# Zero sound above first sound: limits and scaling

## 1. Premises and conventions

- Neutral, isotropic Fermi liquid at $T\to0$; spin-symmetric modes; $\hbar q\ll p_F$, $\hbar\omega\ll E_F$.
- $n$ density, $m$ bare mass, $m^*$ effective mass, $v_F=p_F/m^*$, $N_0=m^*p_F/(\pi^2\hbar^3)=3n/(p_Fv_F)$ for both spins.
- Landau function $N_0f=\sum_l F_lP_l$. Write $A_l=1+F_l/(2l+1)$, with $A_l>0$ (stability). Galilean invariance: $m^*/m=A_1$.
- Waves $\propto e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, $x=\cos\theta$ between $\mathbf p$ and $\mathbf q$, $s=\omega/(qv_F)$.
- Occupation change $\delta n_{\mathbf p}=-(\partial n^0/\partial\varepsilon)\,\nu(x)$, $\nu=\sum_l\nu_lP_l$.
- $c_0$: zero sound, no collisions. $c_1$: first sound, all $\nu_l$ with $l\ge2$ relaxed to zero.

The collisionless kinetic equation is
$$s\,\nu(x)=x\sum_l A_l\nu_lP_l(x).$$

## 2. Dimensional analysis

The equation contains the frequency and wavenumber through $s$ alone. Hence $\omega\propto q$ and
$$c_0=v_F\,\Phi(F_0,F_1,F_2,\dots).$$
A collision time $\tau$ adds one dimensionless group, $\omega\tau$. Elastic moduli scale as $np_Fv_F$ times a function of the $F_l$. What remains is to find $\Phi$ in its limits.

## 3. Moment chain

Use $(2l+1)xP_l=(l+1)P_{l+1}+lP_{l-1}$:
$$s\nu_l=\frac{l}{2l-1}A_{l-1}\nu_{l-1}+\frac{l+1}{2l+3}A_{l+1}\nu_{l+1}.$$
Neighbours $l-1$ and $l$ are coupled by the product
$$b_l=\frac{l^2A_{l-1}A_l}{4l^2-1},\qquad b_1=\frac{A_0A_1}{3},\quad b_2=\frac{4A_1A_2}{15},\quad b_3=\frac{9}{35}A_2A_3.$$
Eliminating the high moments gives
$$s^2=b_1+\cfrac{b_2}{1-\cfrac{b_3/s^2}{1-\cdots}}
=b_1+b_2+\frac{b_2b_3}{s^2}+O(s^{-4}).$$
The expansion holds at fixed $b_2,b_3,\dots$ and large $s^2$. Cutting the chain at $l=1$ gives first sound, $c_1^2=v_F^2b_1$.

## 4. Strong coupling: $F_0\to\infty$

At fixed $F_{l\ge1}$, $b_1\to\infty$ and
$$\boxed{c_0^2-c_1^2=\frac{4}{15}v_F^2\Big(1+\frac{F_1}{3}\Big)\Big(1+\frac{F_2}{5}\Big)}$$
up to $v_F^2b_2b_3/b_1$. The difference of squares tends to a constant while both speeds grow. Taking the square root,
$$\frac{c_0-c_1}{c_1}=\frac{b_2}{2b_1}\Big[1+\frac{b_3-b_2/4}{b_1}+O(b_1^{-2})\Big].$$
The leading term has two equal forms:
$$\frac{c_0-c_1}{c_1}\simeq\frac{2}{15}\frac{m^*}{m}\Big(1+\frac{F_2}{5}\Big)\frac{v_F^2}{c_1^2}=\frac25\,\frac{1+F_2/5}{1+F_0}.$$
The effective mass cancels in the second form, because $c_1^2$ carries the same factor $A_1$.

**Shear modulus.** At leading order the $l=2$ equation gives $\nu_2=2\nu_0$: the anisotropic stress follows the instantaneous strain, as in an elastic solid. Isotropic elasticity has $nmc_1^2=K$ and $nmc_0^2=K+\tfrac43G$, so
$$K=\frac{np_Fv_F}{3}(1+F_0),\qquad G=\frac{np_Fv_F}{5}\Big(1+\frac{F_2}{5}\Big).$$
Thus $(c_0-c_1)/c_1\simeq\tfrac23\,G/K$.

**Transverse check.** For angular dependence $e^{i\varphi}$ the coupling of $l=1$ to $l=2$ is $A_1A_2/5$. At large $A_1$ this term dominates the transverse chain, so $c_t^2\simeq v_F^2A_1A_2/5=G/(nm)$, with the same $G$.

**Model numbers.** Assume $F_1=3$, $F_2=1$, $F_{l\ge3}=0$ and the three assumed values of $F_0$ below. The chain, cut at 24 moments, is diagonalised.

| $F_0$ | $c_1/v_F$ | $c_0/v_F$ | excess, chain (%) | leading term (%) | with correction (%) |
|---|---|---|---|---|---|
| 3 | 1.63 | 1.84 | 12.5 | 12 | 12.7 |
| 10 | 2.71 | 2.83 | 4.45 | 4.36 | 4.45 |
| 100 | 8.21 | 8.24 | 0.476 | 0.475 | 0.476 |

In each row the corrected value lies nearer to the chain than the leading term does.

## 5. Weak coupling

Let $F_l=0$ for $l\ge2$. Divide the kinetic equation by $s-x$, average over $x$, and use $\nu_1=3s\nu_0/A_1$:
$$1=w(s)\Big[F_0+\frac{F_1s^2}{A_1}\Big],\qquad w=\frac s2\ln\frac{s+1}{s-1}-1.$$
Set $\Lambda=F_0+F_1/A_1$. As $\Lambda\to0^+$, $w$ must diverge, so $s\to1$ and
$$s-1\simeq2\exp\!\Big(-2-\frac{2}{\Lambda}\Big).$$
The approach to $v_F$ has no power series in $\Lambda$. For $F_1=0$ and $F_0\to0^+$, $c_1\to v_F/\sqrt3$, hence $c_0/c_1\to\sqrt3$.

## 6. The other parameters

**$F_1$ large.** Both $b_1$ and $b_2$ grow with $A_1$, so $s^2$ is large even at moderate $F_0$:
$$s^2=b_1+b_2+\frac{b_2b_3}{b_1+b_2}+O(A_1^{-1}),\qquad
\frac{c_0}{c_1}\to\sqrt{1+\frac{4A_2}{5A_0}}.$$
The difference of squares keeps its boxed form to leading order. The linearised ratio needs $A_0\gg A_2$ in addition.

**$F_1$ negative.** With $F_{l\ge2}=0$, the condition $\Lambda>0$ reads $A_1>3/(3+F_0)$ for $F_0>-3$. As $A_1$ falls to this value, $s\to1$ and the mode reaches the edge of the particle–hole continuum.

**$F_2\to-5^+$.** Here $A_2\to0$, so $b_2$ and $b_3$ vanish linearly. If $c_1>v_F$, then $c_0\to c_1$: the liquid loses its shear stiffness, and the excess with it.

**$F_2$ large.** Now $b_2$ and $b_3$ dominate. The fastest mode lives on $l=1,2,3$; second-order perturbation theory in the couplings to $l=0$ and $l=4$ gives
$$s^2=b_2+b_3+\frac{b_1b_2+b_3b_4}{b_2+b_3}+O(A_2^{-1}).$$
At fixed $A_1$ and $A_3$ the speed grows as $\sqrt{A_2}$ to leading order, and $b_1$ enters as a correction.

**$F_3$.** For $F_0\to\infty$ at fixed $F_{l\ge1}$, it first enters through $b_3$, in the correction $b_2b_3/b_1$ to $s^2$.

**$\omega\tau$.** Assume a collision term $-\nu_l/\tau$ for $l\ge2$ and none for $l=0,1$, which conserves number and momentum. The $l=2$ equation becomes $(1+i/\omega\tau)\nu_2=2\nu_0$ at leading order. For real $\omega$,
$$\frac{\omega^2}{q^2}=c_1^2+(c_0^2-c_1^2)\,\frac{(\omega\tau)^2-i\omega\tau}{1+(\omega\tau)^2}.$$

- $\omega\tau\ll1$: the real part of the stiffening is a fraction $(\omega\tau)^2$ of its full value. The imaginary part matches $-\tfrac43i\omega\eta/(nm)$ with viscosity $\eta=G\tau$.
- $\omega\tau\gg1$: the missing fraction is $1/(\omega\tau)^2$, and the loss falls as $1/(\omega\tau)$.

## 7. Crossovers

| Change of regime | Criterion | Location |
|---|---|---|
| weak to strong $F_0$ (other $F_l=0$) | $s=1$ meets $s^2=b_1+b_2$ | $F_0=6/5$ |
| small to large relative excess | $b_1=b_2$, or $K=\tfrac43G$ | $A_0=\tfrac45A_2$ |
| next term reaches the leading one | $b_3=b_1$ | $A_0A_1=\tfrac{27}{35}A_2A_3$ |
| first to zero sound | half of the stiffening | $\omega\tau=1$ |

These are intersections of asymptotic terms, apart from the last line, which follows from the relaxation formula.

Zero sound is set against first sound and against its own weak- and strong-coupling forms, as speeds in units of $v_F$ over $F_0$, with all other $F_l=0$. The full solution leaves $s=1$ along the exponential form and approaches $\sqrt{b_1+b_2}$ beyond the crossover at $F_0=6/5$. First sound stays below it throughout.

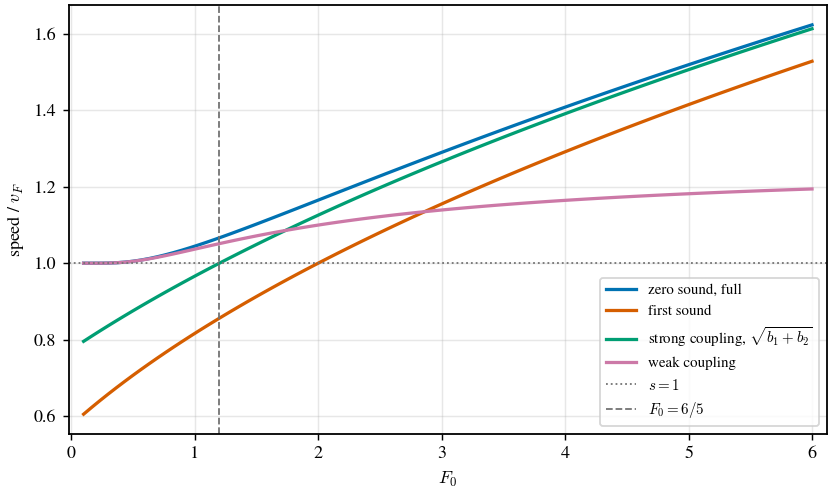

## 8. Jellium: $3/5$ against $1/3$

**From sound to plasmon.** The Coulomb field of the density wave replaces $A_0$ by $A_0+N_0e^2/(\varepsilon_0q^2)$. With $N_0=3n/(p_Fv_F)$ and $m^*/m=A_1$, the added term contributes
$$\omega_p^2=\frac{ne^2}{\varepsilon_0m}$$
to $\omega^2$. As $q\to0$, $s^2\to\infty$: the long wavelength supplies the strong coupling.

**Model.** Electrons of mass $m$ on a uniform background, in their mean Coulomb field; all $F_l=0$. Then
$$\omega^2=\omega_p^2+\alpha\,v_F^2q^2+O(q^4),\qquad
\alpha=\frac13+\frac{4}{15}\,\frac{1}{1+i/(\omega_p\tau)}.$$

- Collisionless, $\omega_p\tau\gg1$: $\alpha\to\frac13+\frac4{15}=\frac35$.
- Collision-dominated, $\omega_p\tau\ll1$: $\alpha\to\frac13$.

The gap $4/15$ is the shear term $\tfrac43\,G/(n\,m\,v_F^2)$ with $G=np_Fv_F/5$.

**Quantum correction.** Collisionless linear response of the same mean-field model, without the restriction to small $\hbar\omega/E_F$, gives
$$1=\omega_p^2\Big\langle\frac{1}{(\omega-\mathbf q\cdot\mathbf v)^2-(\hbar q^2/2m)^2}\Big\rangle,$$
averaged over the Fermi sphere. The two terms in the denominator come from the energy changes $\varepsilon_{\mathbf k\pm\mathbf q}-\varepsilon_{\mathbf k}$. With $\langle v_x^2\rangle=v_F^2/5$ and $\langle v_x^4\rangle=\frac{3}{35}v_F^4$,
$$\omega^2=\omega_p^2+\frac35v_F^2q^2+\Big[\frac{\hbar^2}{4m^2}+\frac{12}{175}\frac{v_F^4}{\omega_p^2}\Big]q^4+O(q^6).$$
So $\hbar$ enters at $q^4$ and leaves the $3/5$ intact. The second part of the bracket is $b_2b_3$ of the free chain.

**Density scaling.** Let $r_s$ be the radius of the sphere per electron in Bohr radii $a_0$. Then $k_Fa_0=(9\pi/4)^{1/3}/r_s$ and
$$\frac{\omega_p^2}{v_F^2k_F^2}=\frac{4r_s}{3\pi(9\pi/4)^{1/3}},\qquad
\frac{\Delta\omega}{\omega_p}\simeq\frac{\pi}{10}\Big(\frac{9\pi}{4}\Big)^{1/3}\frac{(q/k_F)^2}{r_s},$$
where $\Delta\omega$ is the collisionless minus the collision-dominated frequency. At fixed $q/k_F$ the relative gap falls as $1/r_s$.

**Numbers.** Assume $r_s=4$ and take $q=0.2\,k_F$. The plasmon energies use terms through $q^2$.

| Quantity | Value |
|---|---|
| $v_F$ | 1.05 × 10⁶ m/s |
| $E_F$ | 3.13 eV |
| $\hbar\omega_p$ | 5.89 eV |
| $G$ | 5.05 × 10⁹ Pa |
| $\hbar\omega$, coefficient $3/5$ | 5.971 eV |
| $\hbar\omega$, coefficient $1/3$ | 5.936 eV |
| gap $\hbar\Delta\omega$ | 35.2 meV |

Here $\hbar\omega_p>E_F$, so the low-energy premise of Section 1 is not met. The mean-field response above, which does not use that premise, carries the $3/5$; the $1/3$ belongs to the assumed relaxation model.

The collisionless $q^4$ term is 4.91 % of the $4/15$ term at this $q$. Extrapolated, the two become equal at $q=0.902\,k_F$.